# True yield and escape rate from an imperfect RF power test

A pass/fail test rejects some good amplifiers and accepts some bad ones. If the probabilities of these two errors are known, the pass fraction determines both the true yield and the share of bad parts among those shipped. This page derives both quantities and their sampling uncertainties, then applies them to a lot of GaN power amplifiers.

## Premises and notation

Each amplifier has a true saturated output power $x$ in dBm, at a fixed frequency, supply voltage and input drive. It is **good** (event $G$) if $x\ge L$, where $L$ is the specification limit, and **bad** (event $B$) if $x<L$. The test either accepts it (event $A$) or rejects it. Accepted parts are shipped.

| Symbol | Meaning |
|---|---|
| $Y=P(G)$ | true yield |
| $Y_m=P(A)$ | measured yield, as a probability |
| $p=P(\text{reject}\mid G)$ | overkill probability, per good part |
| $q=P(A\mid B)$ | miss probability, per bad part |
| $E=P(B\mid A)$ | escape fraction, per shipped part |

The premises are:

1. Both classes occur: $0<Y<1$.
2. A good part is more likely to be accepted than a bad one: $1-p>q$. With $D=1-p-q$, this reads $D>0$.
3. The values of $p$ and $q$ apply to the population being tested.
4. Some parts are accepted: $Y_m>0$.

The denominators matter: $p$ is a fraction of good parts, $q$ a fraction of bad parts, and $E$ a fraction of accepted parts.

## Step 1: from true yield to measured yield

An accepted amplifier is either good or bad, and not both. The law of total probability gives

$$Y_m=P(A\mid G)P(G)+P(A\mid B)P(B)=(1-p)Y+q(1-Y).$$

Collecting the terms in $Y$,

$$Y_m=q+D\,Y. \tag{1}$$

The measured yield is thus a straight line in the true yield, with slope $D$. Since $0<Y<1$ and $D>0$,

$$q<Y_m<1-p. \tag{2}$$

If $D$ were zero, equation (1) would give $Y_m=q$ for every $Y$, and the pass fraction would carry no information about the true yield. Premise 2 excludes this case.

## Step 2: from measured yield to true yield

Subtract $q$ from both sides of (1) and divide by $D$:

$$\boxed{Y=\frac{Y_m-q}{1-p-q}} \tag{3}$$

The correction to the measured yield follows by subtracting $Y_m$:

$$Y-Y_m=\frac{(p+q)Y_m-q}{D}.$$

The true yield therefore exceeds the measured yield when $Y_m>q/(p+q)$, and lies below it when $Y_m<q/(p+q)$. At equality, rejected good parts and accepted bad parts balance in number, and the two yields agree although the test makes errors.

## Step 3: the escape fraction

The probability that an amplifier is both bad and accepted is $P(A\mid B)P(B)=q(1-Y)$. Dividing by the probability of acceptance gives Bayes' theorem for this case:

$$\boxed{E=\frac{q(1-Y)}{Y_m}} \tag{4}$$

To express $E$ through the measured yield, use (3):

$$1-Y=\frac{D-Y_m+q}{D}=\frac{1-p-Y_m}{D}. \tag{5}$$

Hence

$$E=\frac{q\,(1-p-Y_m)}{Y_m(1-p-q)}. \tag{6}$$

Two consequences help in reading the result.

- **The test enriches good parts.** Equation (4) gives $E/(1-Y)=q/Y_m$. By (2) this ratio is below one, so the shipped parts contain a smaller bad share than the untested parts.
- **The odds change by a fixed factor.** The good share of shipped parts is $1-E=(1-p)Y/Y_m$. Dividing (4) by it gives
$$\frac{E}{1-E}=\frac{q}{1-p}\,\frac{1-Y}{Y}.$$
For given $p$ and $q$, the test multiplies the odds of a part being bad by $q/(1-p)$.

The same reasoning gives the good share of the rejected parts, $pY/(1-Y_m)$, when $Y_m<1$.

## Step 4: errors that depend on output power

A part close to the limit need not have the same error probability as a part far from it. Let $f(x)$ be the probability density of true power and $g(x)$ the probability of acceptance at true power $x$. The definitions of $p$ and $q$ become

$$1-p=\frac1Y\int_L^\infty g(x)f(x)\,dx,\qquad
q=\frac1{1-Y}\int_{-\infty}^L g(x)f(x)\,dx.$$

Multiply the first equation by $Y$, the second by $1-Y$, and add:

$$(1-p)Y+q(1-Y)=\int_{-\infty}^{\infty}g(x)f(x)\,dx=Y_m.$$

This is Step 1 again. Equations (3) and (4) therefore hold for power-dependent errors, provided that $p$ and $q$ are averages over the good and bad parts of the population under test.

This condition governs the choice of reference parts. Suppose $g$ increases with power, and the bad reference parts are replaced by parts with lower true power. The average of $g$ over them falls, so the estimate of $q$ is too small. Step 5 shows what this does to $Y$ and $E$.

## Step 5: sensitivity to the three inputs

Differentiate (3) with respect to each input, holding the other two fixed. Since $\partial D/\partial p=\partial D/\partial q=-1$,

$$\frac{\partial Y}{\partial Y_m}=\frac1D,\qquad
\frac{\partial Y}{\partial p}=\frac{Y_m-q}{D^2}=\frac YD,$$

$$\frac{\partial Y}{\partial q}=\frac{-D+Y_m-q}{D^2}=-\frac{1-Y}{D}.$$

For the escape fraction, differentiate (4) and insert these results. The derivative with respect to measured yield is

$$\frac{\partial E}{\partial Y_m}=-\frac{q}{Y_mD}-\frac{q(1-Y)}{Y_m^2}
=-\frac{q\,[Y_m+D(1-Y)]}{Y_m^2D}=-\frac{q(1-p)}{Y_m^2D},$$

where (5) was used in the form $D(1-Y)=1-p-Y_m$. The other two are

$$\frac{\partial E}{\partial p}=-\frac{q}{Y_m}\frac YD=-\frac{qY}{Y_mD},$$

$$\frac{\partial E}{\partial q}=\frac{1-Y}{Y_m}+\frac{q}{Y_m}\frac{1-Y}{D}
=\frac{(1-p)(1-Y)}{Y_mD},$$

since $D+q=1-p$.

The signs complete the argument about reference parts. At fixed $Y_m$ and $p$, too small a value of $q$ makes the calculated true yield too high and the calculated escape fraction too low.

## Step 6: estimates from counts

Three independent samples supply the inputs:

- $N$ amplifiers from the population are tested, and $k$ are accepted.
- $n_G$ parts known to be good are tested, and $r$ are rejected.
- $n_B$ parts known to be bad are tested, and $a$ are accepted.

The reference parts are drawn at random from the good and bad parts of the same population, and test outcomes are independent from part to part. Each count is then binomial, and the estimates are

$$\hat Y_m=\frac kN,\qquad \hat p=\frac r{n_G},\qquad \hat q=\frac a{n_B}.$$

A binomial fraction with success probability $\theta$ and sample size $n$ has variance $\theta(1-\theta)/n$. Thus

$$V_m=\frac{Y_m(1-Y_m)}N,\qquad V_p=\frac{p(1-p)}{n_G},\qquad V_q=\frac{q(1-q)}{n_B}.$$

Expand $Y$ and $E$ to first order in the deviations of the three estimates. Independence removes the covariances, so each variance is the sum of squared derivatives times input variances:

$$u_Y=\frac1D\sqrt{V_m+Y^2V_p+(1-Y)^2V_q}, \tag{7}$$

$$u_E=\frac1{Y_mD}\sqrt{\left[\frac{q(1-p)}{Y_m}\right]^2V_m+(qY)^2V_p+[(1-p)(1-Y)]^2V_q}. \tag{8}$$

These are first-order standard uncertainties. In use, the estimates replace the unknown probabilities on the right-hand sides.

## Numerical illustration: a lot of GaN amplifiers

Consider a model lot with made-up counts. The RF power test accepts 4300 of 5000 GaN amplifiers. It rejects 12 of 400 good reference amplifiers and accepts 10 of 200 bad ones. The sampling premises of Step 6 are taken to hold.

The inputs are

- measured yield: $\hat Y_m$ = 86 %,
- overkill probability: $\hat p$ = 3 %,
- miss probability: $\hat q$ = 5 %.

The slope is $D$ = 0.920, and the measured yield lies between $\hat q$ and $1-\hat p$, as (2) requires. Equation (3) gives a true yield of 88.0 %, with a standard uncertainty of 1.0 percentage points from (7). Equation (4) gives an escape fraction of 0.695 %, with a standard uncertainty of 0.23 percentage points from (8).

The escape fraction falls as the measured yield rises and reaches zero at $Y_m=1-p$ for every miss probability; below that limit, a larger $q$ gives a larger escape fraction at the same measured yield. The curves show equation (6) for three values of $q$, with the overkill probability held at $p$ = 3 %, and the vertical line marks the measured yield of this lot.

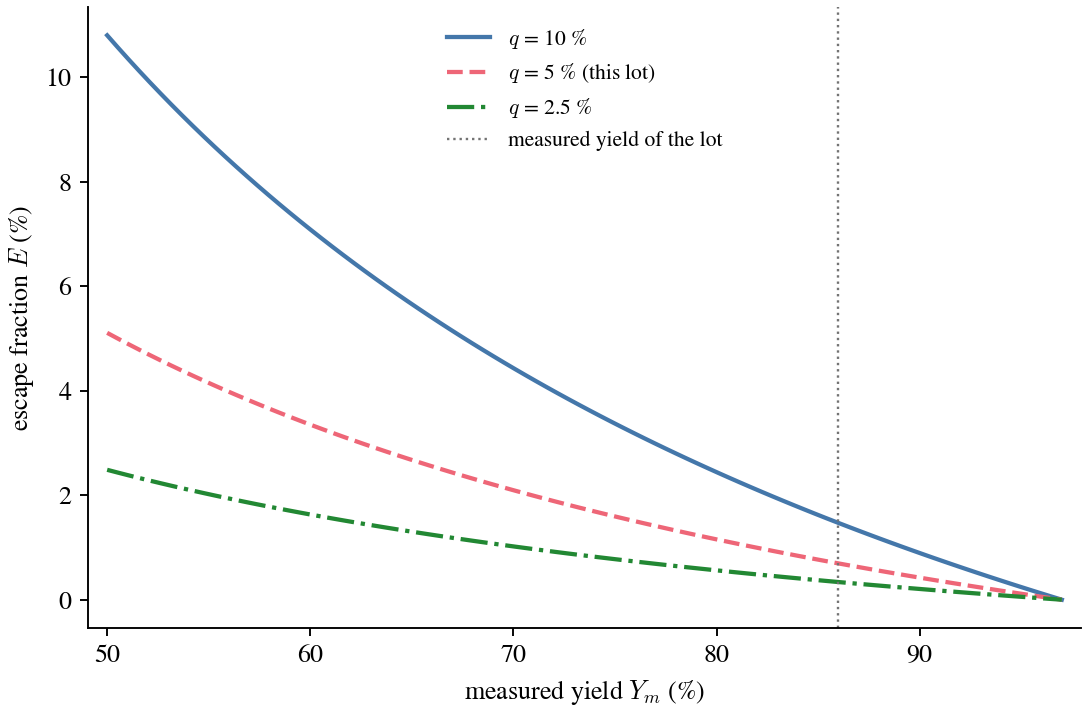

Multiplying the four joint probabilities by $N$ gives the estimated make-up of the lot. These are expected counts and need not be whole numbers.

| | Accepted | Rejected | Total |
|---|---:|---:|---:|
| Good | 4270.1 | 132.1 | 4402.2 |
| Bad | 29.9 | 567.9 | 597.8 |
| Total | 4300 | 700 | 5000 |

The true yield exceeds the measured yield because more good amplifiers are rejected than bad ones accepted. Good parts make up 18.9 % of the rejects.

The two uncertainties have different main sources. In (7), the term from $\hat p$ is larger than the other two together, so more good reference parts would reduce the largest contribution to $u_Y$. In (8), the term from $\hat q$ is larger than the other two together, so more bad reference parts would reduce the largest contribution to $u_E$.